**Five atoms and one domain wall**

Dear colleague,

A domain wall in a dimerised atom wire binds one electronic level at the middle of the gap. That level may hold zero, one or two electrons at the same creation energy. Five atoms suffice to show why. I solve those five first, then the long wire with a smooth wall (the soliton of Takayama, Lin-Liu and Maki), and then compare the two with your domain walls in In/Si(111) 8×2 in mind.

## The model and its premises

I replace one indium wire by a model chain with one orbital and, when neutral, one electron per atom. Electrons do not interact with each other, the atoms are classical, and the temperature is zero. The two dimerisation patterns have equal energy. The results carry over to a wall on your surface to the extent that it meets these premises.

Atoms sit at $x=na$. The electronic Hamiltonian has the elements $-t_n$ between atoms $n$ and $n+1$, and zero on-site energy. Stretching a bond changes its hopping linearly, so I write the elastic energy as

$$E_{\rm el}=\frac G2\sum_n (t_n-t_0)^2 ,$$

with a stiffness $G$ in units of inverse energy. At fixed wire length the deviations $t_n-t_0$ add up to zero. A dimerised wire alternates between strong and weak bonds,

$$p=t_0+\frac{\Delta_0}{2},\qquad q=t_0-\frac{\Delta_0}{2}.$$

Its band energies are $\pm\sqrt{p^2+q^2+2pq\cos\theta}$, with $\theta$ the phase per two-atom cell. The band edges therefore lie at $\pm(p-q)=\pm\Delta_0$, and the gap is $2\Delta_0$.

For numbers I take an assumed mean hopping $t_0=$ 0.4 eV, an assumed half gap $\Delta_0=$ 0.2 eV and an assumed spacing $a=$ 0.4 nm. Then $p=$ 0.500 eV and $q=$ 0.300 eV. All energies and lengths below belong to this model wire.

## Five atoms, solved

Number the atoms $-2,-1,0,1,2$ and give the bonds the strengths $p,q,q,p$. To the left of atom 0 the order is strong, weak; to the right it is weak, strong. Two weak bonds meet at atom 0, and this is the wall. The Hamiltonian is

$$H=-\begin{pmatrix}0&p&0&0&0\\p&0&q&0&0\\0&q&0&q&0\\0&0&q&0&p\\0&0&0&p&0\end{pmatrix}.$$

Its characteristic polynomial factorises:

$$\det(\lambda-H)=\lambda(\lambda^2-p^2)(\lambda^2-S^2),\qquad S=\sqrt{p^2+2q^2}.$$

The levels are $0$, $\pm p$ and $\pm S$, with $S=$ 0.656 eV. The normalised states at and below zero are

- energy $0$: $\varphi_0=(-q,\,0,\,p,\,0,\,-q)/S$,
- energy $-p$: $(1,\,1,\,0,\,-1,\,-1)/2$,
- energy $-S$: $(p,\,S,\,2q,\,S,\,p)/(2S)$.

The zero level lives on the even-numbered atoms alone. At atom 1, zero energy demands $q\varphi_0(0)+p\varphi_0(2)=0$. The amplitude thus changes sign and shrinks by the factor $q/p=$ 0.600 on going two atoms outwards. The central atom carries the fraction $p^2/S^2=$ 0.581 of the state.

**Charge and spin.** Hopping connects even atoms with odd ones. Reversing the sign of the amplitudes on odd atoms therefore turns a state of energy $\lambda$ into one of energy $-\lambda$ with the same density. The five states together give density 1 on each atom, so the two negative levels supply, per spin,

$$\rho_n=\frac{1-\varphi_0(n)^2}{2}.$$

With both spins and $\nu_0$ electrons in the zero level, atom $n$ holds $1+(\nu_0-1)\varphi_0(n)^2$ electrons. Its charge, with $e>0$ the elementary charge, is $-e(\nu_0-1)\varphi_0(n)^2$. Summed over the atoms, this gives

| Electrons in the zero level | Charge $Q$ | Spin $S_{\rm tot}$ |
|---|---|---|
| 0 | $+e$ | 0 |
| 1 | 0 | 1/2 |
| 2 | $-e$ | 0 |

The charge is distributed as the density of the midgap state itself.

**Why the pattern ignores the occupation.** The force on a bond comes from its bond order, the sum of $\psi_n\psi_{n+1}$ over occupied states. The zero level contributes nothing, because one of the two factors vanishes on each bond. The two negative levels give, per spin,

$$P_{\rm strong}=\frac14+\frac{p}{4S},\qquad P_{\rm weak}=\frac{q}{2S}.$$

The electronic energy contains $-4t_nP_n$ for each bond: a factor 2 for spin and a factor 2 for the two directions of hopping. At fixed length, force balance reads $G(t_n-t_0)=4P_n+c$ with the same constant $c$ for each bond. Subtracting the weak-bond equation from the strong-bond one gives

$$G\Delta_0=4(P_{\rm strong}-P_{\rm weak})=1+\frac{p-2q}{S}.$$

For the chosen parameters the five-atom pattern is self-consistent at $G=$ 4.24 eV⁻¹. It is then the minimum within the family of patterns $p,q,q,p$ at fixed $t_0$, for each of the three occupations.

**A derivative used again below.** At the stationary pattern, the total energy is

$$E_5=\frac G2\Delta_0^2-2(p+S).$$

When $G$ changes, the pattern adjusts. To first order that adjustment costs nothing, so

$$\frac{dE_5}{dG}=\frac{\Delta_0^2}{2}.$$

The elastic sum alone thus tells how the energy follows the stiffness.

## What the wall costs on five atoms

To isolate the wall, compare two five-atom chains with one four-atom chain ($p,q,p$) and one six-atom chain ($p,q,p,q,p$). Here the patterns are imposed, not relaxed. Both sides contain ten atoms, ten electrons and eight bonds, and each chain ends in strong bonds. As each bond deviates from $t_0$ by $\pm\Delta_0/2$, the elastic energies cancel.

The positive levels of the four-atom chain add up to $\sqrt{4p^2+q^2}$. For six atoms, mirror symmetry leaves a cubic equation whose three roots have, up to sign, the magnitudes of the positive levels:

$$\lambda^3-p\lambda^2-(p^2+q^2)\lambda+p^3=0.$$

One root is negative; call it $-\nu$. The roots add up to $p$, so their magnitudes add up to $p+2\nu$. The energy per wall is half the difference between the two sides of the comparison, per pair of five-atom chains:

$$W_5=2\nu-p+\sqrt{4p^2+q^2}-2S .$$

With $\nu=$ 0.545 eV this gives $W_5=$ 0.322 eV. For $q=0$ the chains fall apart into dimers and a lone atom; then $\nu=p$ and $W_5=p=\Delta_0$.

## The long wire with a smooth wall

Now let the dimerisation vary slowly on the scale $a$. Write $t_n=t_0-(-1)^n\Delta(x)/2$. A step $\Delta=\Delta_0\,{\rm sgn}(x)$ reproduces the five-atom pattern around atom 0. Near the middle of the band, put

$$\psi_{2m}=(-1)^m f(x),\qquad \psi_{2m+1}=(-1)^m g(x).$$

Expanding $f$ and $g$ to first order in $a$, and dropping products of $\Delta$ with gradients, turns the lattice equation into

$$\varepsilon f=-\hbar v_F g'+\Delta g,\qquad \varepsilon g=\hbar v_F f'+\Delta f,\qquad \hbar v_F=2t_0a .$$

The two envelopes are normalised by $\int(|f|^2+|g|^2)\,dx=1$. Try

$$\Delta(x)=\Delta_0\tanh\frac{x}{\xi},\qquad \xi=\frac{\hbar v_F}{\Delta_0}=\frac{2t_0a}{\Delta_0}.$$

**The midgap state.** For $\varepsilon=0$ and $g=0$ the second equation becomes $f'=-f\tanh(x/\xi)/\xi$. Its normalised solution is

$$f_0(x)=\frac{1}{\sqrt{2\xi}}\,{\rm sech}\frac{x}{\xi}.$$

As with five atoms, it occupies the even-numbered atoms alone. Here $\xi=$ 1.60 nm, and the full width at half maximum of the density envelope $f_0^2$ is $2\xi\,{\rm arcosh}\sqrt2=$ 2.82 nm.

**The filled band.** Eliminating $f$ leaves

$$\varepsilon^2g=-\hbar^2v_F^2g''+(\Delta^2+\hbar v_F\Delta')g .$$

For the tanh profile the bracket equals $\Delta_0^2$ at each $x$. Hence $g$ is a plane wave, and for the filled states, with $L$ the wire length,

$$g_k=\frac{e^{ikx}}{\sqrt{2L}},\qquad f_k=-\frac{\Delta(x)-i\hbar v_Fk}{E_k}\,g_k,\qquad E_k=\sqrt{\hbar^2v_F^2k^2+\Delta_0^2}.$$

Normalisation corrections of relative order $\xi/L$ vanish for a long wire.

**Self-consistency.** The elastic energy per length is $G\Delta^2/(8a)$. Varying $\Delta(x)$ at fixed electron states gives, with a factor 2 for spin,

$$\frac{G}{4a}\Delta(x)=-4\sum_k{\rm Re}\,f_k^*g_k .$$

Each filled state contributes ${\rm Re}\,f_k^*g_k=-\Delta(x)/(2LE_k)$. Each term therefore has the shape of $\Delta(x)$, and the equation reduces to that of the uniform wire. With a cutoff $|k|<\Lambda$,

$$G=\frac{4a}{\pi}\int_{-\Lambda}^{\Lambda}\frac{dk}{E_k}=\frac{4}{\pi t_0}\,{\rm arsinh}\frac{\hbar v_F\Lambda}{\Delta_0}.$$

The midgap state has $g=0$ and drops out. The tanh wall thus solves the equations for all three occupations, by the same mechanism as on five atoms.

**Charge.** Relative to the uniform wire, the filled band lacks a local weight near the wall. From $|f_k|^2+|g_k|^2$, integrated over $x$, it is per spin

$$\int\frac{dk}{2\pi}\,\frac{\xi}{1+k^2\xi^2}=\frac12 .$$

Two spins make one missing electron. With 0, 1 or 2 electrons in the midgap state, the wall has $(Q,S_{\rm tot})=(+e,0)$, $(0,1/2)$ or $(-e,0)$, as in the table above.

## The creation energy

Measure the energy $E_s$ of one wall from the uniform wire, with added electrons drawn from a reservoir at midgap. Take $\hbar v_F\Lambda\gg\Delta_0$. Both states are stationary, so the derivative rule from the five atoms applies:

$$\frac{dE_s}{dG}=\frac{1}{8a}\int(\Delta^2-\Delta_0^2)\,dx=-\frac{2\xi\Delta_0^2}{8a}=-\frac{t_0\Delta_0}{2}.$$

The gap equation gives $dG/d\Delta_0=-4/(\pi t_0\Delta_0)$ in the same limit. The product is

$$\frac{dE_s}{d\Delta_0}=\frac{2}{\pi}.$$

As $\Delta_0\to0$ the wall energy vanishes: its density is of order $G\Delta_0^2/a$, its extent of order $\xi\propto1/\Delta_0$, and $G$ grows logarithmically. Integration yields

$$E_s=\frac{2\Delta_0}{\pi}.$$

A count of levels gives the same result. The weight missing at $|k|<\Lambda$ raises the electronic energy by $(2\Delta_0/\pi)\,{\rm arsinh}(\Lambda\xi)$, and the lower elastic energy cancels this. The missing weight must add up to 1/2 per spin, so a further $\arctan(1/\Lambda\xi)/\pi$ is taken at the cutoff, where the energy is close to $-\hbar v_F\Lambda$. For two spins this costs $2\hbar v_F/(\pi\xi)=2\Delta_0/\pi$.

For the model wire $E_s=$ 0.127 eV. The midgap level has energy zero, so its occupation leaves this value unchanged.

## The mass of a moving wall

The dimerisation is proportional to the staggered displacement of the atoms, so $u_n=(-1)^nu_0\tanh(x/\xi)$. Let the wall move rigidly at a small speed $V$ while the electrons follow adiabatically. For atoms of mass $M$ and a wall wide on the scale $a$, the kinetic energy is

$$\frac M2\,\frac{u_0^2V^2}{\xi^2}\int\frac{dx}{a}\,{\rm sech}^4\frac{x}{\xi}=\frac12M_sV^2,\qquad M_s=\frac{4Mu_0^2}{3\xi a}.$$

With $M=$ 114.82 amu for indium and an assumed displacement $u_0=$ 0.01 nm, this gives $M_s=$ 0.0239 amu, or 43.6 electron masses.

## Five atoms against the general statement

| Quantity | Five atoms | Smooth wall in a long wire |
|---|---|---|
| Energy of the bound level | 0 | 0 |
| Atoms that carry it | even-numbered | even-numbered |
| Charge and spin | $(\pm e,0)$, $(0,1/2)$ | $(\pm e,0)$, $(0,1/2)$ |
| Pattern depends on occupation | no | no |
| Amplitude at atom 2 relative to atom 0, magnitude | 0.600 | 0.887 |
| Share of the central atom | 0.581 | 0.250 |
| Creation energy (eV) | 0.322 | 0.127 |

The first four rows agree identically. They rest on hopping between even and odd atoms, which both models share.

The amplitudes differ because the profiles differ. For a step-like wall, the long-wire equation gives the envelope $e^{-|x|/\xi}$, and two atoms outwards this is 0.607, beside 0.600 on five atoms. The tanh profile is weak near its centre, so the state there is flatter.

The envelope of the smooth wall starts out flat at atom 0, while that of the step-like wall falls at once and passes close to the five-atom value at atom 2. The figure shows the magnitudes relative to atom 0 on one side of the wall, the other side being its mirror image, for $t_0=$ 0.4 eV, $\Delta_0=$ 0.2 eV and $a=$ 0.4 nm.

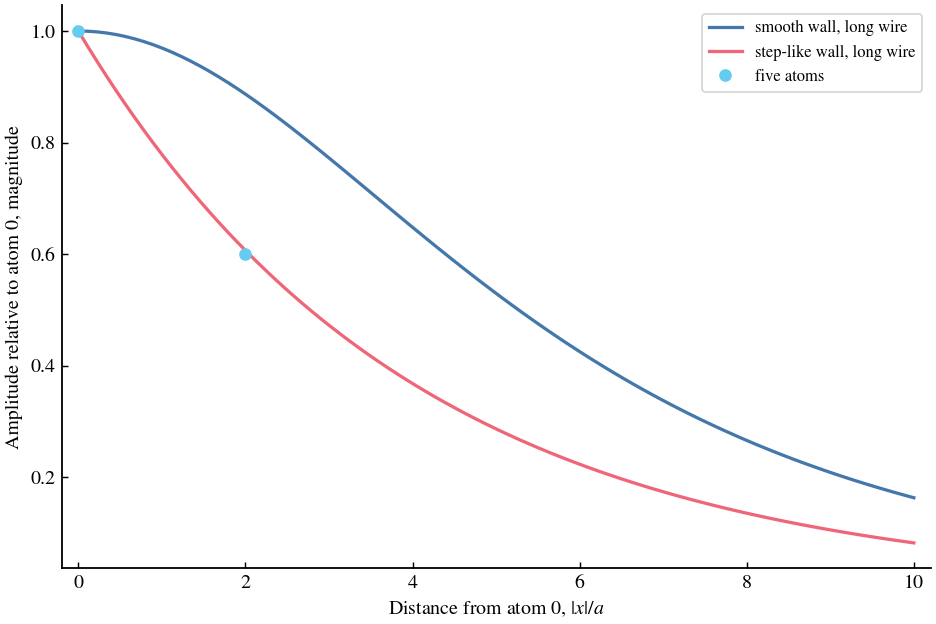

The creation energies differ by a factor of 2.5. The five-atom chain is $4a$ long, which equals $\xi$ for these parameters, so it has no room for a relaxed wall between stretches of bulk. The coefficient $2/\pi$ belongs to the long wire; the independence from occupation is already complete on five atoms.

One consequence can be read off for spectroscopy of such a wire. An electron and a hole at the band edges cost $2\Delta_0=$ 0.400 eV. Two distant walls with charges $+e$ and $-e$ cost $4\Delta_0/\pi=$ 0.255 eV. Within the model, the charged pair of walls is the cheaper of these two excitations, and each wall carries its level at midgap.